\section*{Tunnelling suppression of the Curie point in the transverse Ising model}

\subsection*{Problem}

A ferroelectric stores a bit in the sign of its spontaneous polarisation, which vanishes at the Curie temperature $T_c$. Consider a model hydrogen-bonded ferroelectric that stands in for CsH$_2$AsO$_4$ near 143~K. All its material parameters are assumed, so the results belong to the model and not to the compound.

Each of $N$ equivalent bonds holds one proton with two equivalent positions. Describe bond $i$ by a dimensionless pseudospin $\mathbf{S}_i=\boldsymbol{\sigma}_i/2$, where $\boldsymbol{\sigma}$ denotes the Pauli matrices. The two positions are the states $S_i^z=\pm 1/2$ and carry dipole moments $\pm p$ along the polar axis. The operator $S_i^x$ transfers the proton between them. The Hamiltonian is
\begin{equation}
H=-W\sum_i S_i^x-\frac{1}{2}\sum_{i,j}J_{ij}\,S_i^zS_j^z .
\label{eq:H}
\end{equation}
An isolated bond has the energies $\pm W/2$, so $W>0$ is the full tunnel splitting. The couplings are symmetric and non-negative, with $J_{ii}=0$, and the factor $1/2$ counts each pair once. Their sum
\begin{equation}
J_0=\sum_j J_{ij}>0
\end{equation}
is the same for every site. Take $W$ and $J_0$ to be independent of temperature, and take the crystal to be uniform and in equilibrium, with no applied or depolarising field. With $n$ bonds per unit volume and $s=\langle S_i^z\rangle$, the polarisation is $P=2nps$.

The assumed data are:
\begin{itemize}
\item Curie temperature $T_c=143$~K;
\item tunnel splitting $W=12$~meV;
\item bond density $n=10$~nm$^{-3}$;
\item dipole moment $p=ed$, with $e$ the elementary charge and $d=0.03$~nm.
\end{itemize}
Boltzmann's constant is $k=0.08617$~meV/K. Work in mean-field theory.
\begin{enumerate}
\item[(a)] Derive the equation for $T_c$ and the condition for ferroelectric order to exist.
\item[(b)] Find $J_0$, the amount by which tunnelling lowers the Curie point at this $J_0$, and the splitting at which order disappears.
\item[(c)] At fixed $J_0$, find the Curie point and the zero-temperature polarisation for the assumed splitting and for $W=6$, 18, 24 and 30~meV.
\item[(d)] Find the polarisation at an operating temperature of 130~K, and the splitting at which the crystal ceases to be polar at that temperature.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The Curie point}

Write $S_i^z=s+\delta_i$. The mean-field approximation drops the products $\delta_i\delta_j$, which amounts to the replacement
\begin{equation}
S_i^zS_j^z\;\to\; s\,(S_i^z+S_j^z)-s^2 .
\end{equation}
Equation~\eqref{eq:H} then becomes a sum of identical single-bond Hamiltonians,
\begin{equation}
H_1=-WS^x-J_0s\,S^z+\frac{1}{2}J_0s^2 .
\end{equation}
The pseudospin sees an effective field, in energy units, with the component $W$ along $x$ and $J_0s$ along $z$. The magnitude of this field is
\begin{equation}
E=\sqrt{W^2+J_0^2s^2},
\label{eq:E}
\end{equation}
and the two levels are $J_0s^2/2\mp E/2$.

Boltzmann weighting of these levels gives a mean pseudospin of length $\frac{1}{2}\tanh(E/2kT)$ along the field. Its $z$ component is the fraction $J_0s/E$ of that length:
\begin{equation}
\langle S^z\rangle=G(s,T)\,s,\qquad
G(s,T)=\frac{J_0}{2E}\tanh\frac{E}{2kT}.
\label{eq:G}
\end{equation}
The dimensionless gain $G$ is the ratio of the response of one bond to the order $s$ of its neighbours. Self-consistency, $\langle S^z\rangle=s$, requires either $s=0$ or $G=1$.

The free energy per bond decides between these solutions. The two levels give
\begin{equation}
f(s)=\frac{1}{2}J_0s^2-kT\ln\left(2\cosh\frac{E}{2kT}\right),
\end{equation}
and, since $\partial E/\partial s=J_0^2s/E$,
\begin{equation}
\frac{\partial f}{\partial s}=J_0s\,\bigl[1-G(s,T)\bigr].
\label{eq:df}
\end{equation}
With $y=E/2kT$ the gain is $(J_0/4kT)(\tanh y)/y$. For $y>0$ we have $\sinh 2y>2y$, and therefore
\begin{equation}
\frac{d}{dy}\,\frac{\tanh y}{y}=\frac{2y-\sinh 2y}{2y^2\cosh^2 y}<0 .
\end{equation}
Thus $G$ falls steadily as $|s|$ grows. At $|s|=1/2$ it is below one, because there $E>J_0/2$. Equation~\eqref{eq:df} leaves two cases.
\begin{itemize}
\item If $G(0,T)\le 1$, then $f$ rises with $|s|$ everywhere. The minimum is at $s=0$, and the crystal is paraelectric.
\item If $G(0,T)>1$, then $f$ falls until $G=1$ and rises afterwards. There are two equal minima $\pm s_0$, the two memory states.
\end{itemize}
As $G(0,T)$ decreases to one, $s_0$ goes continuously to zero. The Curie point is therefore fixed by $G(0,T_c)=1$. At $s=0$ we have $E=W$, so
\begin{equation}
\boxed{\;\tanh\frac{W}{2kT_c}=\frac{2W}{J_0}\;}
\label{eq:Tc}
\end{equation}

On cooling, $G(0,T)$ rises monotonically from zero towards $J_0/2W$. Tunnelling thus puts a ceiling on the gain, and the gain can exceed one only if this ceiling does. In the mean-field theory of Eq.~\eqref{eq:H}, ferroelectric order exists at sufficiently low temperature if and only if
\begin{equation}
W<W_c=\frac{J_0}{2}.
\label{eq:Wc}
\end{equation}

For $W\to0$, Eq.~\eqref{eq:Tc} gives the Curie point without tunnelling, $T_0=J_0/4k$. In terms of $x=W/W_c=2W/J_0$, with $0<x<1$, the same equation reads
\begin{equation}
\frac{T_c}{T_0}=\frac{x}{\mathrm{artanh}\,x}
=\left(1+\frac{x^2}{3}+\frac{x^4}{5}+\cdots\right)^{-1}.
\label{eq:ratio}
\end{equation}
The series has positive terms and diverges as $x\to1$. Hence $T_c$ falls monotonically with $W$, starting as $T_0(1-x^2/3)$ and reaching zero at $W_c$.

\subsubsection*{(b) Coupling and suppression}

The data give $kT_c=12.32$~meV, so that
\begin{equation}
\frac{W}{2kT_c}=\frac{12\ \mathrm{meV}}{2\times 12.32\ \mathrm{meV}}=0.4869,
\qquad x=\tanh(0.4869)=0.4518.
\end{equation}
The coupling follows from Eq.~\eqref{eq:Tc}:
\begin{equation}
J_0=\frac{2W}{x}=\frac{2\times 12\ \mathrm{meV}}{0.4518}=53.13\ \mathrm{meV}.
\end{equation}
Without tunnelling, this coupling would order the crystal at
\begin{equation}
T_0=\frac{53.13\ \mathrm{meV}}{4\times 0.08617\ \mathrm{meV/K}}=154.1\ \mathrm{K}.
\end{equation}
Tunnelling lowers the Curie point of the model by $T_0-T_c=11.1$~K, which is 7.2\,\% of $T_0$. By Eq.~\eqref{eq:Wc}, order disappears at $W_c=26.56$~meV.

\subsubsection*{(c) Changing the splitting}

In the ordered phase $G=1$. With $u=2E/J_0$, this condition becomes
\begin{equation}
u=\tanh\frac{uT_0}{T},
\label{eq:u}
\end{equation}
whose positive root depends on $T/T_0$ and not on $W$. Equation~\eqref{eq:E} gives $s_0=\frac{1}{2}\sqrt{u^2-x^2}$, so the magnitude of the spontaneous polarisation is
\begin{equation}
P(T)=np\sqrt{u^2-x^2}\qquad (u>x).
\label{eq:P}
\end{equation}
Its scale is
\begin{equation}
np=10\ \mathrm{nm^{-3}}\times e\times 0.03\ \mathrm{nm}=4.81\ \mu\mathrm{C/cm^2}.
\end{equation}
As $T\to0$, $u\to1$ and $P(0)=np\sqrt{1-x^2}$. The polarisation stays below $np$ even at zero temperature, because the field component $W$ tilts the pseudospin away from the $z$ axis. This result and Eq.~\eqref{eq:ratio} give the following values at $J_0=53.13$~meV.

\begin{center}
\begin{tabular}{cccc}
\hline
$W$ (meV) & $x$ & $T_c$ (K) & $P(0)$ ($\mu$C/cm$^2$)\\
\hline
0 & 0 & 154.1 & 4.81\\
6 & 0.226 & 151.5 & 4.68\\
12 & 0.452 & 143.0 & 4.29\\
18 & 0.678 & 126.6 & 3.53\\
24 & 0.904 & 93.4 & 2.06\\
30 & 1.129 & no transition & 0\\
\hline
\end{tabular}
\end{center}

In the last row $W>W_c$, so the model remains paraelectric down to zero temperature.

\subsubsection*{(d) Operation at 130 K}

Here $T_0/T=1.186$, and numerical solution of Eq.~\eqref{eq:u} gives $u=0.6412$. From Eq.~\eqref{eq:P},
\begin{equation}
P=4.81\ \mu\mathrm{C/cm^2}\times\sqrt{(0.6412)^2-(0.4518)^2}
=2.19\ \mu\mathrm{C/cm^2}.
\end{equation}
If $W$ increases at this temperature and at fixed $J_0$, $u$ stays constant while $x$ grows. The polarisation vanishes when $x=u$, that is, at
\begin{equation}
W^{*}=uW_c=0.6412\times 26.56\ \mathrm{meV}=17.0\ \mathrm{meV}.
\end{equation}
At this splitting the Curie point has fallen to the operating temperature. The model therefore has two polar states at 130~K for $W<17.0$~meV, a margin of 5.0~meV above the assumed splitting. For $W^{*}\le W<W_c$, further cooling restores the two states, whereas for $W\ge W_c$ they exist at no temperature.

The splitting $W^{*}$ is where the Curie point of Eq.~\eqref{eq:ratio} falls to the operating temperature, and the figure shows this crossing with 130~K on a plot of $T_c$ against $W$ at fixed $J_0=53.13$~meV. The two polar states exist below the mean-field curve, which starts at $T_0=154.1$~K and drops steeply to zero at $W_c=26.56$~meV. The small-splitting form $T_0(1-x^2/3)$ is still close at the assumed 12~meV, but it misses the collapse of order near $W_c$.

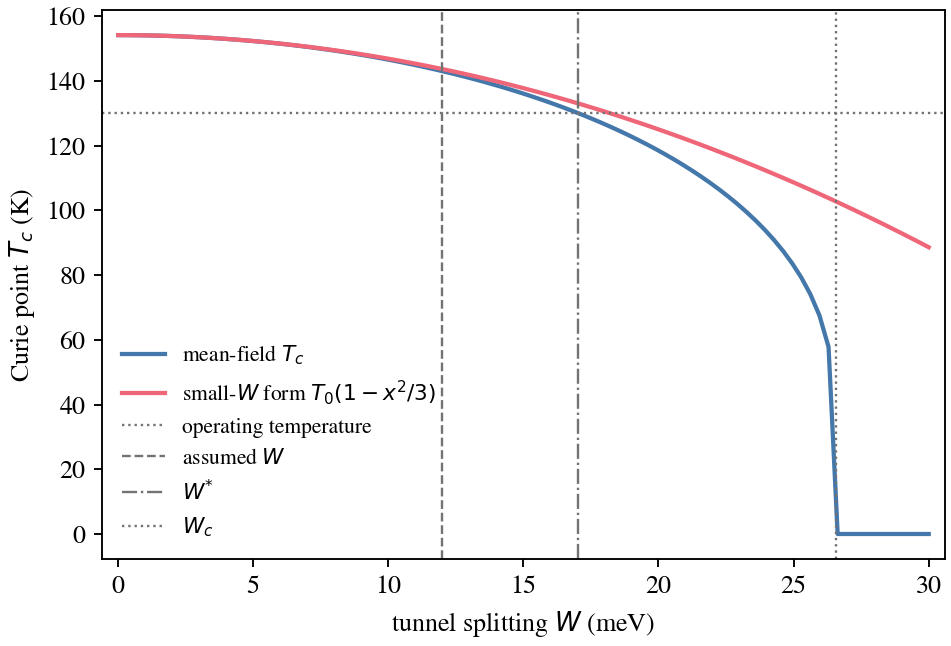

